\section*{Problem}

A released cylindrical nanowire of radius $R$ is annealed in hydrogen and changes its shape by surface diffusion. Derive the equation of motion of its surface, find which small ripples grow, and obtain the wavelength and growth time of the fastest one. Find the spacing and size of the particles that remain if the wire pinches off at the necks of this ripple. Evaluate the results for a model of a condensed Ge wire with $R=8$~nm at 600~$^\circ$C.

\section*{Solution}

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The wire is a one-component, incompressible, stress-free continuum with volume $\Omega$ per atom, held at a uniform temperature $T$. It touches no substrate.
\item[P2.] The surface free energy per unit area, $\gamma>0$, is a constant, independent of orientation and curvature. A wire of $N$ atoms and surface area $A$ has the free energy $G=\mu_0N+\gamma A$, where $\mu_0$ is the chemical potential under a flat surface.
\item[P3.] Atoms move along the surface, with a constant isotropic diffusivity $D_s$ and a constant number $\nu$ of mobile atoms per unit area. The surface is in local equilibrium, and the flux is linear in the gradient of the chemical potential.
\item[P4.] There is no volume diffusion, evaporation, etching or deposition. The hydrogen ambient is represented by the values of $\gamma$, $\nu$ and $D_s$.
\item[P5.] The wire is infinitely long and its shape is periodic along the axis $z$, with a period $L$ that may be chosen freely. The surface is axisymmetric, with local radius $r(z,t)>0$; Step~8 lifts this restriction. The radius $R$ is that of the cylinder of equal volume.
\item[P6.] From Step~5 on, the ripple is small: $|r-R|\ll R$ and $|r_z|\ll1$. The equation of motion is then kept to first order in the ripple amplitude.
\end{enumerate}

Subscripts $z$, $t$ and $\theta$ denote partial derivatives. The curvature $\kappa$ is the sum of the two principal curvatures, counted positive for a convex solid, so that a cylinder has $\kappa=1/R$. Boltzmann's constant is $k_B$, and $k$ is a wavenumber. The growth time of a ripple is the time in which its amplitude increases by the factor $e$.

\subsection*{Step 1. Volume and area}

The arc length along a meridian of the surface is $ds=g\,dz$, where
\begin{equation}
g=\sqrt{1+r_z^2}.
\end{equation}
A slice of thickness $dz$ has the volume $\pi r^2dz$ and the lateral area $2\pi r\,ds$. One period of the wire therefore has
\begin{equation}
V=\pi\int_0^L r^2\,dz=\pi R^2L,\qquad A=2\pi\int_0^L r\,g\,dz .
\label{eq:VA}
\end{equation}

\subsection*{Step 2. Chemical potential of the curved surface}

Let the radius change by a small periodic function $\delta r(z)$. Since $\delta g=r_z\,\delta r_z/g$, the area changes by
\begin{equation}
\delta A=2\pi\int_0^L\left(g\,\delta r+\frac{r\,r_z}{g}\,\delta r_z\right)dz
=2\pi\int_0^L\left[g-\frac{\partial}{\partial z}\left(\frac{r\,r_z}{g}\right)\right]\delta r\,dz .
\end{equation}
The second form follows from an integration by parts, whose boundary terms cancel by periodicity. The derivative of $r_z/g$ is $r_{zz}/g-r_z^2r_{zz}/g^3=r_{zz}/g^3$. Using $g^2-r_z^2=1$ once more, the square bracket becomes
\begin{equation}
g-\frac{r_z^2}{g}-\frac{r\,r_{zz}}{g^3}=\frac{1}{g}-\frac{r\,r_{zz}}{g^3}.
\end{equation}
Hence
\begin{equation}
\delta A=\int_0^L\kappa\;2\pi r\,\delta r\,dz,\qquad
\kappa=\frac{1}{r\,g}-\frac{r_{zz}}{g^3}.
\label{eq:kappa}
\end{equation}
The first term of $\kappa$ is the principal curvature around the wire, and the second is the principal curvature of the meridian.

By P1 the number of atoms added to the slice $dz$ is $2\pi r\,\delta r\,dz/\Omega$. By P2 the free energy then changes by
\begin{equation}
\delta G=\int_0^L\left(\mu_0+\gamma\Omega\kappa\right)\frac{2\pi r\,\delta r}{\Omega}\,dz .
\end{equation}
The local chemical potential is the change of free energy per atom added at a given place. Because $\delta r$ is arbitrary, it can be read off from the integrand:
\begin{equation}
\mu=\mu_0+\gamma\Omega\kappa .
\label{eq:mu}
\end{equation}
This is the Gibbs--Thomson relation for an isotropic surface.

\subsection*{Step 3. Flux and equation of motion}

The thermodynamic force on a mobile atom along the meridian is $-\partial\mu/\partial s$. Under P3 and at uniform temperature, the Einstein relation gives the mobility $D_s/(k_BT)$. The number of atoms that cross a unit length of a circle $z=\text{const}$ per unit time, counted positive towards increasing $z$, is $\nu$ times the drift velocity:
\begin{equation}
J=-\frac{\nu D_s}{k_BT}\,\frac{\partial\mu}{\partial s}
=-\frac{\nu D_s\gamma\Omega}{k_BT}\,\frac{\kappa_z}{g}.
\label{eq:J}
\end{equation}
Atoms thus flow from places of high curvature to places of low curvature. The current through the whole circle is $2\pi rJ$. By P4 the number of atoms in a slice, $\pi r^2dz/\Omega$, changes by the difference of the currents through its two bounding circles:
\begin{equation}
\frac{\partial}{\partial t}\left(\frac{\pi r^2}{\Omega}\right)=-\frac{\partial}{\partial z}\left(2\pi rJ\right).
\end{equation}
Inserting Eq.~\eqref{eq:J} and multiplying by $\Omega/(2\pi r)$ gives the equation of motion
\begin{equation}
r_t=\frac{B}{r}\,\frac{\partial}{\partial z}\left(\frac{r}{g}\,\kappa_z\right),\qquad
B=\frac{\nu D_s\gamma\Omega^2}{k_BT}.
\label{eq:motion}
\end{equation}
The product $\nu D_s$ is an inverse time, $\gamma/(k_BT)$ is an inverse area, and $\Omega^2$ is a length to the sixth power. The coefficient $B$ is therefore a length to the fourth power per unit time, and it is positive.

\subsection*{Step 4. Conservation, dissipation and scaling}

Three consequences of Eq.~\eqref{eq:motion} hold at finite amplitude. First, the volume is conserved, because the integral of the derivative of a periodic function vanishes:
\begin{equation}
\frac{dV}{dt}=2\pi\int_0^L r\,r_t\,dz=2\pi B\left[\frac{r}{g}\,\kappa_z\right]_0^L=0 .
\end{equation}
The radius $R$ defined in P5 is thus a constant of the motion.

Second, put $\delta r=r_t\,dt$ in Eq.~\eqref{eq:kappa} and integrate by parts:
\begin{equation}
\frac{dA}{dt}=2\pi B\int_0^L\kappa\,\frac{\partial}{\partial z}\left(\frac{r}{g}\,\kappa_z\right)dz
=-2\pi B\int_0^L\frac{r}{g}\,\kappa_z^2\,dz\le0 .
\label{eq:diss}
\end{equation}
The area, and with it the free energy, decreases as long as the curvature is not uniform. The perfect cylinder has uniform curvature and is a stationary solution.

Third, introduce the scaled variables $\tilde r=r/R$, $\tilde z=z/R$, $\tilde\kappa=R\kappa$ and $\tilde t=Bt/R^4$. The slope, and hence $g$, is unchanged by this scaling, and Eq.~\eqref{eq:motion} becomes
\begin{equation}
\frac{\partial\tilde r}{\partial\tilde t}=\frac{1}{\tilde r}\,\frac{\partial}{\partial\tilde z}\left(\frac{\tilde r}{g}\,\frac{\partial\tilde\kappa}{\partial\tilde z}\right).
\label{eq:scaled}
\end{equation}
No parameter is left. Wires with geometrically similar initial shapes pass through similar shapes, with all lengths proportional to $R$ and all times proportional to $R^4/B$. If a neck closes, the time at which it does so obeys the same scaling.

\subsection*{Step 5. Linearisation}

Write $r=R+u(z,t)$ and apply P6. To first order $g=1$ and $1/r=1/R-u/R^2$, so that
\begin{equation}
\kappa=\frac{1}{R}-\frac{u}{R^2}-u_{zz}.
\label{eq:kaplin}
\end{equation}
The gradient $\kappa_z$ is itself of first order. The factors $1/r$ and $r/g$ that multiply it in Eq.~\eqref{eq:motion} can therefore be replaced by $1/R$ and $R$, which cancel. What remains is $u_t=B\kappa_{zz}$, or
\begin{equation}
u_t=-B\left(\frac{u_{zz}}{R^2}+u_{zzzz}\right).
\label{eq:lin}
\end{equation}
This equation is linear and has constant coefficients, so the Fourier components of $u$ evolve independently. The mean of $u$ vanishes to first order by the definition of $R$. The other components have wavenumbers that are multiples of $2\pi/L$; since $L$ is free, any $k>0$ can occur. With a suitable origin of $z$, one component is
\begin{equation}
u=\varepsilon(t)\cos kz,\qquad \lambda=\frac{2\pi}{k},\qquad q=kR=\frac{2\pi R}{\lambda},
\end{equation}
where $\lambda$ is the wavelength and $q$ the scaled wavenumber. For this component $u_{zz}=-k^2u$ and $u_{zzzz}=k^4u$. Equation~\eqref{eq:lin} reduces to $d\varepsilon/dt=\sigma\varepsilon$, whose solution is $\varepsilon=\varepsilon_0e^{\sigma t}$, with the growth rate
\begin{equation}
\sigma=Bk^2\left(\frac{1}{R^2}-k^2\right)=\frac{B}{R^4}\,q^2\left(1-q^2\right).
\label{eq:sigma}
\end{equation}

\subsection*{Step 6. Threshold and fastest ripple}

The factor $Bq^2/R^4$ is positive, so $\sigma$ has the sign of $1-q^2$. A small ripple grows if and only if $q<1$, that is,
\begin{equation}
\lambda>\lambda_c=2\pi R .
\label{eq:lamc}
\end{equation}
Shorter ripples decay, and the ripple with $\lambda=\lambda_c$ is neutral to first order.

The direction of the atomic flow follows from Eq.~\eqref{eq:kaplin}, which for one component reads
\begin{equation}
\kappa=\frac{1}{R}+\frac{q^2-1}{R^2}\,\varepsilon\cos kz .
\label{eq:kapmode}
\end{equation}
At a crest the larger radius lowers the curvature by $\varepsilon/R^2$, while the bending of the meridian raises it by $q^2\varepsilon/R^2$. For $q<1$ the first effect is the larger. By Eq.~\eqref{eq:mu} the chemical potential is then lower at the crests than at the necks, and atoms leave the necks for the crests. For $q>1$ the flow is reversed and the surface becomes smoother.

To find the largest rate, complete the square in Eq.~\eqref{eq:sigma}:
\begin{equation}
\sigma=\frac{B}{4R^4}\left[1-\left(2q^2-1\right)^2\right].
\label{eq:square}
\end{equation}
The bracket is at most 1 and takes that value at $q_*=1/\sqrt2$, which lies in the unstable range. The fastest ripple therefore has the wavelength, rate and growth time
\begin{equation}
\lambda_*=\frac{2\pi R}{q_*}=2\sqrt2\,\pi R,\qquad
\sigma_*=\frac{B}{4R^4},\qquad
\tau=\frac{1}{\sigma_*}=\frac{4R^4}{B}.
\label{eq:fast}
\end{equation}

\subsection*{Step 7. Check by the energy balance}

The threshold can be obtained without the transport law, by comparing areas at equal volume. The area change is of second order in $\varepsilon$, so the mean radius is needed to that order. Take $r=R_0+\varepsilon\cos kz$, with $L$ a whole number of wavelengths. The mean of $\cos kz$ is zero and that of $\cos^2kz$ is $1/2$, so the volume in Eq.~\eqref{eq:VA} requires
\begin{equation}
R_0^2+\frac{\varepsilon^2}{2}=R^2,\qquad R_0=R-\frac{\varepsilon^2}{4R}+O(\varepsilon^4).
\end{equation}
To second order $g=1+\tfrac12\varepsilon^2k^2\sin^2kz$, and the area per unit length is
\begin{equation}
\frac{A}{L}=2\pi\left(R_0+\frac{R\,\varepsilon^2k^2}{4}\right)
=2\pi R+\frac{\pi\varepsilon^2}{2R}\left(q^2-1\right).
\label{eq:area}
\end{equation}
A small ripple lowers the free energy for $q<1$ and raises it for $q>1$, in agreement with Eq.~\eqref{eq:lamc}.

The rate follows from the dissipation law. On the left of Eq.~\eqref{eq:diss} use Eq.~\eqref{eq:area} with $d(\varepsilon^2)/dt=2\sigma\varepsilon^2$. On the right use $r/g=R$ and Eq.~\eqref{eq:kapmode}, which gives $\kappa_z^2$ the mean value $\varepsilon^2q^2(q^2-1)^2/(2R^6)$. Per unit length,
\begin{equation}
\frac{\pi\sigma\varepsilon^2}{R}\left(q^2-1\right)=-\frac{\pi B\varepsilon^2}{R^5}\,q^2\left(q^2-1\right)^2 .
\end{equation}
For $q\ne1$, division by $\pi\varepsilon^2(q^2-1)/R$ reproduces Eq.~\eqref{eq:sigma}, including its sign and numerical factor.

\subsection*{Step 8. Ripples without axial symmetry}

For a general smooth surface with outward unit normal $\mathbf n$, the first variation of area is the surface integral of $\kappa=\nabla\cdot\mathbf n$ times the normal displacement. Equation~\eqref{eq:mu} therefore still holds. The flux of Step~3 becomes a vector along the surface, proportional to the surface gradient $\nabla_s\kappa$, and conservation of atoms gives the outward normal velocity
\begin{equation}
v_n=-\Omega\,\nabla_s\cdot\mathbf J=B\,\nabla_s^2\kappa .
\end{equation}
In cylindrical coordinates $(\rho,\theta,z)$ let the surface be $\rho=R+u(\theta,z,t)$. To first order the normal has the components $(1,\,-u_\theta/\rho,\,-u_z)$. Its divergence is $1/\rho-u_{\theta\theta}/\rho^2-u_{zz}$, which on the surface equals
\begin{equation}
\kappa=\frac{1}{R}-\frac{u+u_{\theta\theta}}{R^2}-u_{zz}.
\end{equation}
To the same order $v_n=u_t$, and $\nabla_s^2$ is the Laplacian of the undeformed cylinder, $R^{-2}\partial_\theta^2+\partial_z^2$. Take $u=\varepsilon\cos m\theta\,\cos kz$ with an integer $m\ge0$. The curvature changes by $(m^2+q^2-1)u/R^2$, and the Laplacian multiplies this change by $-(m^2+q^2)/R^2$. Hence
\begin{equation}
\sigma_m=-\frac{B}{R^4}\left(m^2+q^2\right)\left(m^2+q^2-1\right).
\end{equation}
For $m=0$ this is Eq.~\eqref{eq:sigma}. For $m\ge1$ neither bracket is negative, so $\sigma_m\le0$. No ripple without axial symmetry grows at first order, and Eq.~\eqref{eq:fast} describes the fastest of all small ripples.

\subsection*{Step 9. Selection of the wavelength}

Let the initial roughness contain many components of the same small amplitude $\varepsilon_0$. The fastest of them reaches a chosen amplitude $\varepsilon_1$, with $\varepsilon_0<\varepsilon_1\ll R$, at the time
\begin{equation}
t_1=\tau\ln\frac{\varepsilon_1}{\varepsilon_0}=\frac{4R^4}{B}\ln\frac{\varepsilon_1}{\varepsilon_0}.
\label{eq:t1}
\end{equation}
Since $\sigma\le\sigma_*$, an anneal shorter than $t_1$ leaves every component below $\varepsilon_1$. By Eq.~\eqref{eq:square} the amplitude of the component $q$, relative to that of the fastest, is
\begin{equation}
\frac{\varepsilon_q(t)}{\varepsilon_{q_*}(t)}=e^{(\sigma-\sigma_*)t}
=\exp\left[-\frac{t}{\tau}\left(2q^2-1\right)^2\right].
\end{equation}
This ratio is at least $1/e$ when $|2q^2-1|\le\sqrt{\tau/t}$. Now $2q^2=(\lambda_*/\lambda)^2$, so for $t>\tau$ the condition defines the band
\begin{equation}
\lambda_-\le\lambda\le\lambda_+,\qquad
\lambda_\pm=\frac{\lambda_*}{\sqrt{1\mp\sqrt{\tau/t}}}.
\label{eq:band}
\end{equation}
The band contains $\lambda_*$ and narrows around it as $t/\tau$ increases.

\subsection*{Step 10. Particles left by pinch-off}

The closing of a neck lies outside P6, so the link between the ripple and the final particles is stated as a further premise.
\begin{enumerate}
\item[P7.] The wire separates once in each period of the fastest ripple, at its neck. Each piece keeps its atoms and relaxes to a sphere, the shape of least area for its volume.
\end{enumerate}
The pinch-off wavelength, which is the distance between neighbouring particles, is then $\lambda_*$. The particle radius $a$ follows from conservation of volume, $\tfrac43\pi a^3=\pi R^2\lambda_*$:
\begin{equation}
a=\left(\frac{3R^2\lambda_*}{4}\right)^{1/3}=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}R=1.88\,R .
\label{eq:a}
\end{equation}
The diameter, $3.76\,R$, is smaller than the spacing, $8.89\,R$, so the spheres do not touch. With $\lambda_*=4a^3/(3R^2)$, the ratio of the area of a sphere to that of the length of cylinder from which it formed is
\begin{equation}
\frac{4\pi a^2}{2\pi R\lambda_*}=\frac{3R}{2a}=0.797.
\label{eq:ratio}
\end{equation}
The ratio is less than 1, so the final state assumed in P7 has a lower free energy than the wire, as Eq.~\eqref{eq:diss} requires.

\subsection*{Result}

Under P1--P6, a small axisymmetric ripple grows if and only if its wavelength exceeds $2\pi R$. The fastest ripple has
\begin{equation}
\boxed{\;\lambda_*=2\sqrt2\,\pi R,\qquad \tau=\frac{4R^4}{B}=\frac{4k_BT\,R^4}{\nu D_s\gamma\Omega^2}\;}
\end{equation}
and under P7 its wavelength is the pinch-off wavelength. Both $\lambda_c$ and $\lambda_*$ are independent of $B$, and hence of the temperature and of the material parameters. At fixed $B$, halving the radius halves these wavelengths and divides the growth time by 16.

\subsection*{Numerical illustration}

The condensed Ge wire is represented by an isotropic model wire obeying P1--P7, with $R=8$~nm, at 600~$^\circ$C, that is, $T=873.15$~K. Its assumed parameters are $\gamma=1$~J/m$^2$, $\Omega=0.02$~nm$^3$, $\nu=6$~nm$^{-2}$ and $D_s=1000$~nm$^2$/s, with an assumed initial ripple amplitude $\varepsilon_0=0.1$~nm. The times and the band limits below rest on these assumed values and belong to the model, not to germanium.

\emph{Lengths.} Equations~\eqref{eq:lamc}, \eqref{eq:fast} and \eqref{eq:a} give, from the radius alone,
\begin{equation}
\lambda_c=50.3\ \mathrm{nm},\qquad
\lambda_*=71.1\ \mathrm{nm},\qquad
2a=30.1\ \mathrm{nm}.
\end{equation}

\emph{Times.} With $k_BT=75.2$~meV, Eqs.~\eqref{eq:motion} and \eqref{eq:fast} give
\begin{equation}
B=199\ \mathrm{nm^4/s},\qquad \tau=82.3\ \mathrm{s}.
\end{equation}
A ripple of wavelength 40~nm has $q=1.26$ and lies on the stable side of the threshold. By Eq.~\eqref{eq:sigma} it decays by the factor $e$ in 22.5~s. A ripple of wavelength 150~nm has $q=0.335$ and grows, with a growth time of 206~s, which is longer than $\tau$.

How strongly is the fastest ripple favoured over the others? The plot shows the growth rate of Eq.~\eqref{eq:sigma} against the wavelength for the model wire, with $R=8$~nm and $B=199$~nm$^4$/s. The rate changes sign at $\lambda_c=50.3$~nm, rises steeply to its maximum $1/\tau$ at $\lambda_*=71.1$~nm and then falls only gradually, so that ripples somewhat longer than $\lambda_*$ grow almost as fast.

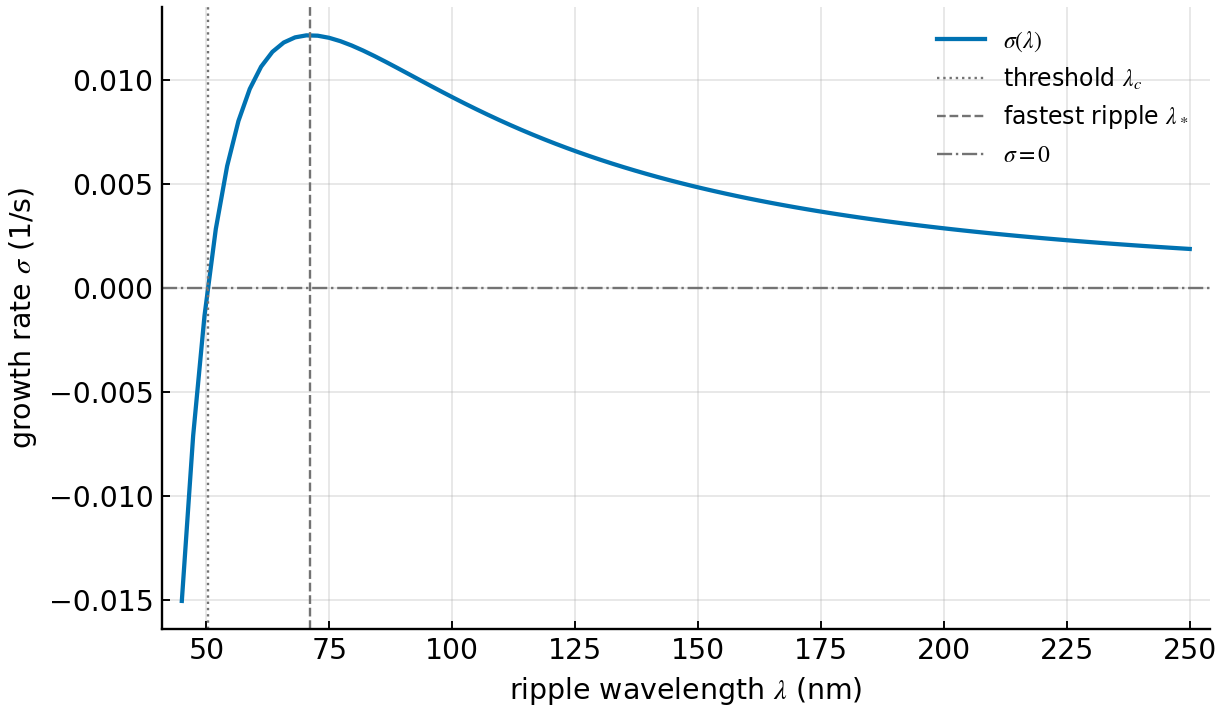

\emph{Anneal time.} Choose the amplitude limit $\varepsilon_1=0.8$~nm. For the fastest ripple it corresponds to $\varepsilon_1/R=0.10$ and a largest slope $2\pi\varepsilon_1/\lambda_*=0.071$. By Eq.~\eqref{eq:t1} the limit is reached after
\begin{equation}
t_1=2.08\,\tau=171\ \mathrm{s}.
\end{equation}
At that time the band of Eq.~\eqref{eq:band} extends from 54.6~nm to 128~nm.

\emph{Final state.} If the anneal is continued to pinch-off as specified in P7, the model wire becomes a row of spheres of diameter 30.1~nm, spaced 71.1~nm from centre to centre. By Eq.~\eqref{eq:ratio} its surface free energy is then lower by 20.3\,\% than that of the cylinder.